**Student:** You claim that silicon donors pull carbon acceptors into a nitride. Silicon sits on metal sites and carbon on nitrogen sites. Why should one care about the other?

**Lecturer:** They share electrons. Take the layer at its growth temperature and let $n$ and $p$ be the electron and hole densities, $N_D$ the density of ionised donors and $n_i$ the intrinsic density. Write $[\mathrm{C_N^-}]$ for the density of carbon on nitrogen sites that has taken up an electron. If equilibrium fixes $[\mathrm{C_N^-}]=rn$, then

$$n=\frac{N_D+\sqrt{N_D^2+4(1+r)n_i^2}}{2(1+r)},\qquad [\mathrm{C_N^-}]=rn .$$

The ionised carbon tends to $rN_D/(1+r)$ for heavy donor doping and equals $rn_i/\sqrt{1+r}$ without donors.

**Student:** Ionised carbon. What about neutral carbon?

**Lecturer:** It carries no charge, and we'll see that its density doesn't depend on $N_D$. The donors drive the ionised part.

## First derivation: Fermi level and neutrality

**Student:** Start with $r$. It looks like something you put in by hand.

**Lecturer:** It follows from the cost of the defect. Let $w$ be the free energy needed to bring a carbon atom from its reservoir onto a nitrogen site, send the nitrogen atom to its own reservoir, and give the site one extra electron that had zero energy. Internal degeneracies are included in $w$. The electron really comes from the Fermi level $E_F$, so the cost is $w-E_F$. With $N_s$ nitrogen sites per volume and few of them occupied by carbon,

$$[\mathrm{C_N^-}]=N_s\,e^{-(w-E_F)/k_BT}.$$

For nondegenerate carriers, with band edges $E_c$, $E_v$ and effective densities of states $N_c$, $N_v$,

$$n=N_c\,e^{-(E_c-E_F)/k_BT},\qquad p=N_v\,e^{-(E_F-E_v)/k_BT}.$$

Divide the carbon density by $n$. The Fermi level cancels:

$$r=\frac{[\mathrm{C_N^-}]}{n}=\frac{N_s}{N_c}\,e^{(E_c-w)/k_BT}.$$

At fixed temperature and fixed chemical potentials of carbon and nitrogen, $r$ is a constant. For neutral carbon the cost $w_0$ involves no electron from the Fermi level, so its density $N_s e^{-w_0/k_BT}$ is independent of $N_D$.

**Student:** Fine. Then $n=N_D$, and carbon is $rN_D$. Done.

**Lecturer:** You've let carbon take electrons without counting them. Each ionised carbon holds one. Neutrality reads

$$n+[\mathrm{C_N^-}]=N_D+p .$$

The product of the two carrier densities is

$$np=N_cN_v\,e^{-(E_c-E_v)/k_BT}=n_i^2 .$$

Insert $[\mathrm{C_N^-}]=rn$ and $p=n_i^2/n$, then multiply by $n$:

$$(1+r)n^2-N_Dn-n_i^2=0 .$$

The product of the roots is $-n_i^2/(1+r)$, which is negative. Exactly one root is therefore positive, and it is the stated $n$.

**Student:** And the limits?

**Lecturer:** When $N_D\gg 2\sqrt{1+r}\,n_i$, the square root tends to $N_D$, so $n\to N_D/(1+r)$ and $[\mathrm{C_N^-}]\to rN_D/(1+r)$. When $N_D=0$, the square root is $2\sqrt{1+r}\,n_i$, so $n=n_i/\sqrt{1+r}$ and $[\mathrm{C_N^-}]=rn_i/\sqrt{1+r}$.

**Student:** I'd have said $rn_i$ for the undoped case. It's intrinsic, after all.

**Lecturer:** It has no donors, but it has acceptors. They lower $n$ below $n_i$ and raise $p$ to $n_i\sqrt{1+r}$. Check the charges: the negative total is $(1+r)n=n_i\sqrt{1+r}$, equal to $p$.

## Second derivation: counting neutral configurations

**Student:** I'm not convinced by the Fermi level. You used it to get $r$, then it vanished. Can you do without it?

**Lecturer:** Yes. Take a volume $V$ containing $M=N_DV$ ionised donors. Carbon and nitrogen may be exchanged with the reservoirs, but the volume stays neutral. A configuration has $e$ conduction electrons, $h$ holes and $c$ ionised carbons, with

$$e+c=h+M$$

in every single configuration. Define the one-particle sums

$$A=N_cV\,e^{-E_c/k_BT},\qquad B=N_vV\,e^{E_v/k_BT},\qquad C=N_sV\,e^{-w/k_BT}.$$

For dilute, independent particles the statistical weight is

$$\frac{A^e}{e!}\,\frac{C^c}{c!}\,\frac{B^h}{h!},\qquad AB=(n_iV)^2,\qquad C=rA .$$

Here $n_i^2$ is shorthand for $N_cN_ve^{-(E_c-E_v)/k_BT}$, and $r$ is the same combination of constants as before. I haven't assumed that the mean densities obey $np=n_i^2$.

**Student:** And the neutral carbons?

**Lecturer:** They don't enter the neutrality condition, so their sum is a separate factor and drops out of the averages we need.

Now hold the number of negative charges $m=e+c$ fixed. The binomial theorem gives

$$\sum_{c=0}^{m}\frac{A^{m-c}}{(m-c)!}\frac{(rA)^c}{c!}=\frac{[(1+r)A]^m}{m!}.$$

Within this sum each negative charge is an electron with probability $1/(1+r)$ and an ionised carbon with probability $r/(1+r)$. Hence $\langle e\rangle=\langle m\rangle/(1+r)$ and $\langle c\rangle=r\langle e\rangle$.

Put $m=h+M$. Apart from a factor independent of $h$, the weight for $h$ holes is

$$W_h=\frac{\lambda^h}{h!\,(h+M)!},\qquad \lambda=(1+r)(n_iV)^2 .$$

**Student:** That sum is going to be a special function.

**Lecturer:** We can avoid evaluating it. Consecutive weights satisfy $h(h+M)W_h=\lambda W_{h-1}$ for $h\ge1$, and the left side vanishes at $h=0$. Sum over $h$ and divide by $\sum_h W_h$:

$$\langle h(h+M)\rangle=\lambda .$$

With the variance $\sigma^2=\langle h^2\rangle-\langle h\rangle^2$ this becomes

$$\langle h\rangle^2+M\langle h\rangle+\sigma^2=\lambda .$$

**Student:** Now you'll throw away $\sigma^2$ because the system is big. Prove that you may.

**Lecturer:** Let $\varphi(h)=\lambda/(h+1+M)$. The relation between weights can be written $hW_h=\varphi(h-1)W_{h-1}$. Summing it gives $\langle h\rangle=\langle\varphi\rangle$. Multiplying it by $h$ before summing gives

$$\langle h^2\rangle=\langle(h+1)\varphi\rangle=\langle h\rangle+\langle h\varphi\rangle .$$

The function $\varphi$ decreases with $h$. For two independent copies $h$ and $h'$, the product $(h-h')(\varphi(h)-\varphi(h'))$ is never positive, and its average is $2\langle h\varphi\rangle-2\langle h\rangle\langle\varphi\rangle$. So

$$\langle h\varphi\rangle\le\langle h\rangle\langle\varphi\rangle=\langle h\rangle^2,
\qquad\text{hence}\qquad \sigma^2\le\langle h\rangle .$$

Also $\langle h\rangle^2\le\langle h^2\rangle\le\lambda$, so $\langle h\rangle\le\sqrt\lambda$. Therefore

$$\frac{\sigma^2}{V^2}\le\frac{\sqrt\lambda}{V^2}=\frac{n_i\sqrt{1+r}}{V}\longrightarrow0\quad(V\to\infty).$$

Divide the equation for $\langle h\rangle$ by $V^2$ and take the limit at fixed $N_D$. With $p=\langle h\rangle/V$,

$$p^2+N_Dp=(1+r)n_i^2,\qquad p=\frac{-N_D+\sqrt{N_D^2+4(1+r)n_i^2}}{2}.$$

Finally $\langle m\rangle/V=N_D+p$, so

$$n=\frac{N_D+p}{1+r}=\frac{N_D+\sqrt{N_D^2+4(1+r)n_i^2}}{2(1+r)} .$$

The carbon density is $\langle c\rangle/V=rn$, as before.

**Student:** So where did $np=n_i^2$ go?

**Lecturer:** It comes out at the end. The equation for $p$ says $p(N_D+p)=(1+r)n_i^2$. Since $N_D+p=(1+r)n$, division by $1+r$ gives $np=n_i^2$. The first route puts this law in, and the second one delivers it.

**Student:** Show me the limit being approached.

**Lecturer:** Take $N_D=2n_i$ and an assumed ratio $r=$ 0.25. The large-volume formula gives $n/n_i=$ 2.0000. Summing the weights $W_h$ for three volumes gives:

| $n_iV$ | Donors $M$ | $\langle e\rangle/(n_iV)$ |
|---|---|---|
| 1 | 2 | 1.9035 |
| 10 | 20 | 1.9890 |
| 100 | 200 | 1.9989 |

The values approach the formula from below. That sign follows from the equation with $\sigma^2$: a positive variance leaves less for $\langle h\rangle^2+M\langle h\rangle$, so $\langle h\rangle$ and with it $\langle e\rangle$ are smaller.

## Numbers for a doped nitride

**Student:** Now something that looks like a layer.

**Lecturer:** Use a model of Si-doped Al$_{0.6}$Ga$_{0.4}$N at 1100 °C. I assume a gap of 4.0 eV at that temperature, $N_c=$ 3 × 10¹⁹ cm$^{-3}$ and $N_v=$ 7 × 10²⁰ cm$^{-3}$, and keep the assumed $r=$ 0.25. The results belong to this model. Its intrinsic density is

$$n_i=\sqrt{N_cN_v}\,e^{-(E_c-E_v)/(2k_BT)},$$

which is 6.62 × 10¹² cm$^{-3}$. The two terms under the square root are equal at $N_D=2\sqrt{1+r}\,n_i$, or 1.48 × 10¹³ cm$^{-3}$.

| $N_D$ (cm$^{-3}$) | $n$ (cm$^{-3}$) | $[\mathrm{C_N^-}]$ (cm$^{-3}$) | $[\mathrm{C_N^-}]/N_D$ |
|---|---|---|---|
| 0 | 5.92 × 10¹² | 1.48 × 10¹² | not defined |
| 10¹³ | 1.11 × 10¹³ | 2.79 × 10¹² | 0.279 |
| 10¹⁵ | 8.00 × 10¹⁴ | 2.00 × 10¹⁴ | 0.200 |
| 2 × 10¹⁸ | 1.60 × 10¹⁸ | 4.00 × 10¹⁷ | 0.200 |

In the last row $n/N_c=$ 0.0533, below the bound of 1/10 that I set for using nondegenerate statistics. Your first estimate, $rN_D$, would have given 5.00 × 10¹⁷ cm$^{-3}$ of ionised carbon there. It is too large by the factor $1+r$.

The plot below shows the ionised carbon against $N_D$ for this model, with the temperature held at 1100 °C and $r$ at 0.25, together with its two limits. The full result leaves the donor-free value smoothly and joins the heavy-doping line from above. The two limits cross at $N_D=\sqrt{1+r}\,n_i$, or 7.40 × 10¹² cm$^{-3}$.

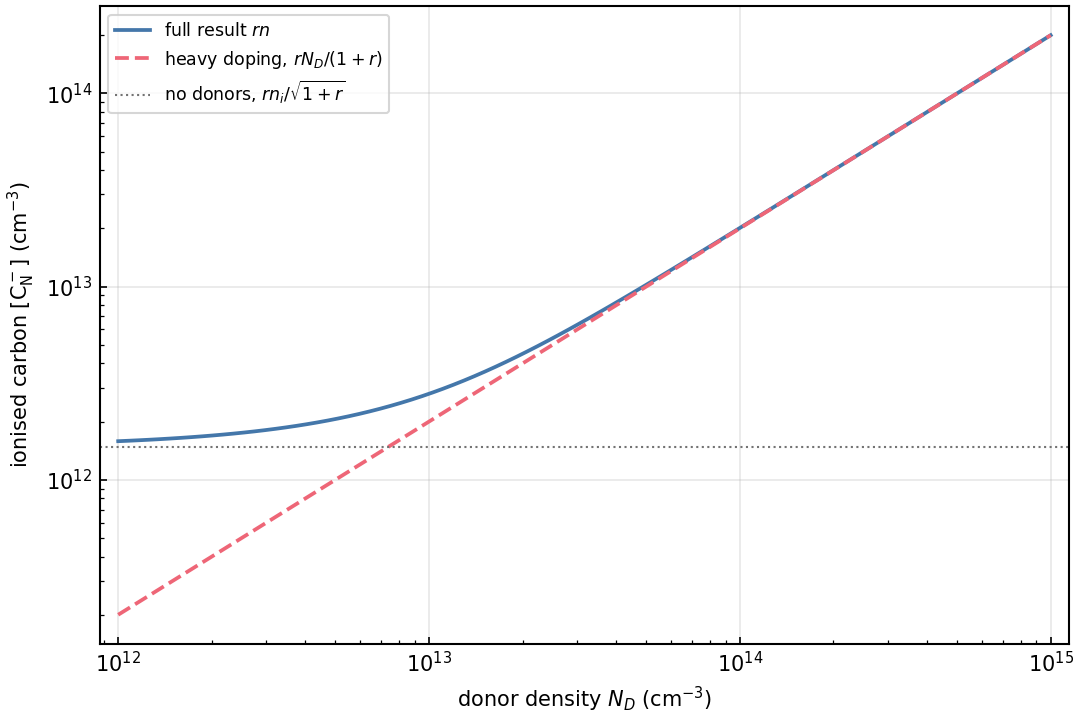

**Student:** Then I'll add silicon until carbon can't keep up.

**Lecturer:** Divide the result by $N_D$:

$$\frac{[\mathrm{C_N^-}]}{N_D}=\frac{r}{2(1+r)}\left[1+\sqrt{1+\frac{4(1+r)n_i^2}{N_D^2}}\right].$$

This falls as $N_D$ grows, but it stays above $r/(1+r)$. At fixed $r$, more silicon can't bring the compensated fraction below that floor.

**Student:** But the ratio falls. Doesn't that mean silicon attracts carbon less strongly at high doping?

**Lecturer:** Look at the response to one more donor instead. Differentiate neutrality, $(1+r)n-n_i^2/n=N_D$:

$$\frac{d[\mathrm{C_N^-}]}{dN_D}=\frac{r}{1+r+n_i^2/n^2}.$$

Without donors $n_i^2/n^2=1+r$, and the response is $r/[2(1+r)]$. For heavy doping it rises to $r/(1+r)$, twice as much. In the undoped layer, half of the added positive charge is balanced by the loss of holes. In the heavily doped limit, electrons and carbon balance all of it. The ratio to $N_D$ falls because the carbon already present at $N_D=0$ is shared among more donors.

**Student:** So I should cut the carbon supply. Half the carbon activity, half the ionised carbon?

**Lecturer:** Half the activity gives half of $r$, because $w$ contains minus the carbon chemical potential. At heavy doping the ionised fraction then goes from 0.200 to 0.111 of $N_D$. That is 0.556 of its former value, more than half. With less carbon taking electrons, $n$ rises, and the higher $n$ favours the carbon that can still enter.

## What each route assumes

**Student:** Before I go: what have I signed up to?

**Lecturer:** Both routes share these premises:

- Temperature and the chemical potentials of carbon and nitrogen are fixed, and ionised carbon is in equilibrium with them and with the carriers.
- The donor density is prescribed, and each donor is singly ionised.
- Carriers are nondegenerate, carbon on nitrogen sites is dilute, and the particles are independent.
- The region is neutral, and electrons, holes, ionised donors and $\mathrm{C_N^-}$ are its charged species.

The first route assumes in addition that one Fermi level describes the mean densities. It imposes neutrality on those means and uses $np=n_i^2$ to close the equation.

The second route assumes that each configuration is neutral and has the product weight given above. It needs the limit $V\to\infty$ at fixed $N_D$ to turn an equation with a variance into the quadratic. It uses no electron Fermi level, and it obtains $np=n_i^2$ as a result.

**Student:** So the routes differ in how they impose neutrality, and the factor $1+r$ survives both.

**Lecturer:** Yes. In the first it counts the electrons and the carbon that $n$ brings with it. In the second it counts the two ways to carry a negative charge.